Dear colleague,

In the problem below I take the magnetic order of NiO to be set by virtual hopping of holes along straight Ni–O–Ni bonds.

## Problem

NiO has the rock-salt structure, with cubic lattice constant $a=4.171$ Å and type-II antiferromagnetic order (compiled by Liu, 2019). Its compiled Néel temperature is 523 K (Fischer, 2009). Each cation has twelve nearest cation neighbours, and six second neighbours at distance $a$ with an oxygen midway. Type II means ferromagnetic (111) planes of alternating spin direction.

Count holes from filled $d$ and $p$ shells. The oxygen shell is full, and each cation is in a high-spin multiplet $S$ with $2S$ half-filled orbitals. Model nickel as $t_{2g}^6e_g^2$, with $S=1$. For a bond along $z$, allow hopping in three channels: a $\sigma$ channel, $d_{3z^2-r^2}$–$p_z$, with amplitude $t$, and two $\pi$ channels, $d_{xz}$–$p_x$ and $d_{yz}$–$p_y$, with amplitude $t_\pi$. The model has no other hopping, no spin–orbit coupling and no Hund coupling on oxygen.

The excitation energies are measured from the ground multiplets, include the changes of Hund energy, and are the same in every channel:

- $\Delta$ moves a hole from a cation to the oxygen;
- $U$ moves a hole from one cation into a half-filled orbital of the other;
- $2\Delta+U_p$ puts one hole from each cation on the oxygen.

Use the assumed model values $t=1.0$ eV, $\Delta=5$ eV, $U=8$ eV and $U_p=4$ eV. Treat the hopping as small compared with $\Delta$ and $U$, and keep each cation in its ground multiplet apart from virtual excitations. With dimensionless spins and each pair counted once, write

$$H=J_1\sum_{\text{first}}\mathbf S_i\cdot\mathbf S_j+J_2\sum_{\text{second}}\mathbf S_i\cdot\mathbf S_j ,$$

so that a positive coupling is antiferromagnetic.

**(a)** Derive $J_2$ to fourth order in the hopping.

**(b)** Find the mean-field $T_N$ for type-II order, evaluate it, and find the $t$ that reproduces the compiled value.

**(c)** Compare the effects of $\Delta$ and $U$ on $T_N$. Apply the result to a model $d^5$ monoxide with $S=5/2$, the same order, the same $t$, $U$ and $U_p$, and the assumed values $t_\pi=0.5$ eV and $\Delta=8$ eV.

## Solution

### (a) The exchange constant

Start with one channel: orbitals $d_1$, $p$, $d_2$ holding two holes, with phases chosen so that both hopping amplitudes equal $t$. In the spin singlet, the configuration $d_1d_2$ connects to three other states. In the basis $d_1d_2$, $(d_1p+pd_2)/\sqrt2$, $(d_1^2+d_2^2)/\sqrt2$, $p^2$,

$$H_{\rm sing}=\begin{pmatrix}0&\sqrt2\,t&0&0\\ \sqrt2\,t&\Delta&\sqrt2\,t&2t\\ 0&\sqrt2\,t&U&0\\ 0&2t&0&2\Delta+U_p\end{pmatrix}.$$

Either hole can make the first hop, which gives $2t/\sqrt2=\sqrt2\,t$. A hop that brings two singlet holes into one orbital has amplitude $\sqrt2\,t$. Both $d_1p$ and $pd_2$ feed the same state $p^2$, which gives the entry $2t$. In the triplet the Pauli principle forbids the last two states, so $H_{\rm trip}$ is the upper left $2\times2$ block.

Eliminating the three excited components from the singlet eigenvalue equation leaves

$$E=-\frac{2t^2}{\Delta-E-\dfrac{2t^2}{U-E}-\dfrac{4t^2}{2\Delta+U_p-E}} .$$

For the triplet the two inner fractions are absent. Iterating from $E=0$ through order $t^4$ gives

$$E_{\rm trip}=-\frac{2t^2}{\Delta}+\frac{4t^4}{\Delta^3},\qquad E_{\rm sing}=E_{\rm trip}-\frac{2t^2}{\Delta^2}\left(\frac{2t^2}{U}+\frac{4t^2}{2\Delta+U_p}\right).$$

The product $\mathbf s_1\cdot\mathbf s_2$ of the two hole spins is $1/4$ in the triplet and $-3/4$ in the singlet. Up to a constant, a channel $c$ with amplitude $t_c$ therefore acts as $J_c\,\mathbf s_1\cdot\mathbf s_2$, with

$$J_c=E_{\rm trip}-E_{\rm sing}=\frac{4t_c^4}{\Delta^2}\left[\frac1U+\frac{2}{2\Delta+U_p}\right].\tag{1}$$

Now restore the other holes of each ion. Emptying or doubly filling one orbital leaves them with their maximal spin $S-\tfrac12$, so the denominators are still the three energies defined above. Processes that use two different channels return each hole to its own ion at a cost independent of the relative spin of the ions, and add a constant. The channel terms therefore add.

The high-spin multiplet is symmetric in its $2S$ spins, so within it each of them acts as $\mathbf S/(2S)$. Making this replacement on both ions gives

$$J_2=\frac{4}{(2S)^2}\sum_c\frac{t_c^4}{\Delta^2}\left[\frac1U+\frac{2}{2\Delta+U_p}\right],\tag{2}$$

where the sum runs over the half-filled channels. For nickel the $t_{2g}$ orbitals hold no holes, which leaves the $\sigma$ channel. The triplet with one hole in each $e_g$ orbital is unchanged by a rotation of the $e_g$ basis, so bonds along $x$, $y$ and $z$ have the same $J_2$.

### (b) The Néel temperature

Put the cations at $(a/2)(n_1,n_2,n_3)$, with integers whose sum is even. Type-II order is

$$\langle S^z\rangle=m\,(-1)^{(n_1+n_2+n_3)/2}.$$

Of the twelve first neighbours of the origin, of the type $(\pm1,\pm1,0)$, six have index sum zero and are parallel to it, and six have sum $\pm2$ and are antiparallel. Thus $J_1$ cancels from the mean field. The six second neighbours, of the type $(\pm2,0,0)$, are all antiparallel, so the spin at the origin has the mean-field energy $-6J_2mS^z$. With $x=6J_2m/k_BT$, self-consistency requires

$$m=\frac{\sum_{M=-S}^{S}Me^{xM}}{\sum_{M=-S}^{S}e^{xM}}=\frac{S(S+1)}{3}\,x+O(x^3).$$

A nonzero solution branches off where the linear term equals $m$:

$$k_BT_N=2J_2S(S+1)=2\left(1+\frac1S\right)\sum_c\frac{t_c^4}{\Delta^2}\left[\frac1U+\frac{2}{2\Delta+U_p}\right].\tag{3}$$

For $S=1$ the prefactor in (2) is 1, and

$$J_2=0.0400\ \text{eV}^2\times\left(0.125+0.143\right)\text{eV}^{-1}=10.7\ \text{meV},$$

$$T_N=\frac{4J_2}{k_B}=\frac{42.9\ \text{meV}}{0.08617\ \text{meV/K}}=497\ \text{K}.$$

This temperature belongs to the model with its assumed parameters. Read backwards, (3) turns the compiled 523 K into a mean-field estimate $J_2=11.3$ meV. Since $T_N\propto t^4$, the hopping that reproduces it at the assumed $\Delta$, $U$ and $U_p$ is

$$t=1.0\ \text{eV}\times\left(\frac{523\ \text{K}}{497\ \text{K}}\right)^{1/4}=1.01\ \text{eV}.$$

Within (3), the compiled $T_N$ thus fixes one combination of the four parameters, and agreement with it does not determine them separately.

You can check the expansion for the isolated channel by diagonalising $H_{\rm sing}$ and $H_{\rm trip}$. At the assumed values the splitting is 36.4 meV, whereas (1) gives 42.9 meV, larger by 18 percent.

### (c) Charge-transfer energy against repulsion

Let $w$ be the share of the bracket in (3) that comes from the term $1/U$. It lies between 0 and 1, and for the nickel model $w=0.467$. Differentiating (3) gives

$$\frac{\partial\ln T_N}{\partial\ln U}=-w,\qquad \frac{\partial\ln T_N}{\partial\ln\Delta}=-2-(1-w)\frac{2\Delta}{2\Delta+U_p}.$$

For positive parameters the first lies between $-1$ and $0$ and the second between $-3$ and $-2$; here they are $-0.467$ and $-2.38$. A small fractional change of $\Delta$ therefore has more than twice the effect of the same fractional change of $U$, and raising either energy lowers $T_N$.

In the $d^5$ model all three channels are half filled, so $\sum_c t_c^4=t^4+2t_\pi^4$. Equations (2) and (3) give $J_2=0.633$ meV and $T_N=129$ K. Going from this model to the nickel model raises $T_N$ by a factor of 3.87. The change of spin and of the number of channels supplies a factor

$$\frac{2t^4}{\tfrac75\,(t^4+2t_\pi^4)}=1.27,$$

and the fall of $\Delta$ from 8 eV to 5 eV supplies the larger factor 3.05.

With the nickel model unchanged, a larger $U$ in the $d^5$ model cannot replace this fall. If you keep $\Delta=5$ eV in the $d^5$ model and let $U\to\infty$, the path through two holes on oxygen survives, and $T_N$ decreases to the limit 209 K, still above 129 K. Within these models the rise of $T_N$ from $d^5$ to $d^8$ comes mainly from the fall of $\Delta$, and a $U$ that grew along the way would reduce it.

The mean-field $T_N$ of (3) is plotted against $\Delta$ for both models, with $t=1.0$ eV, $t_\pi=0.5$ eV, $U=8$ eV and $U_p=4$ eV held fixed, and for the $d^5$ model with $U\to\infty$. At equal $\Delta$ and $U$ the two models differ only by the factor 1.27, while each changes by the factor 3.05 between 5 and 8 eV. At the vertical line, $\Delta=5$ eV, even the $U\to\infty$ curve lies above the horizontal line, which marks the 129 K of the $d^5$ model at $\Delta=8$ eV.

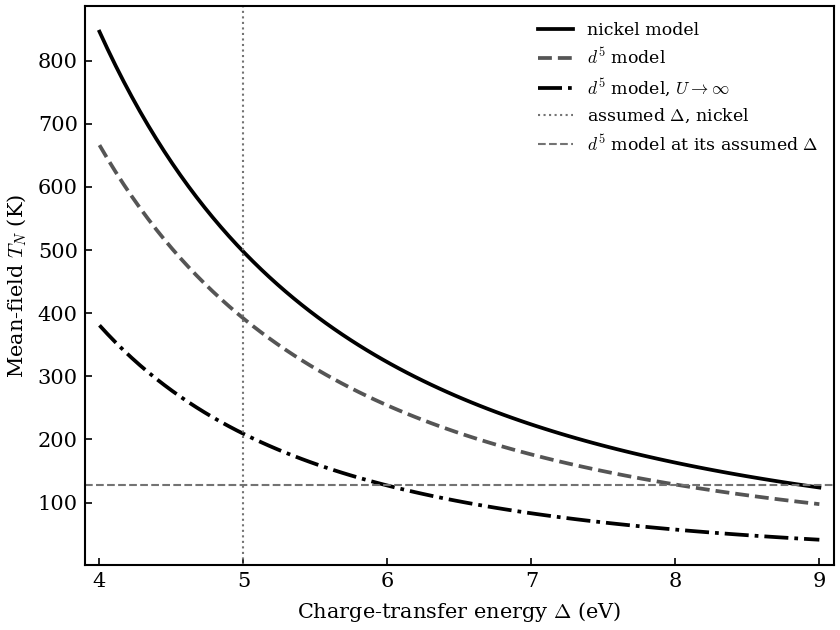

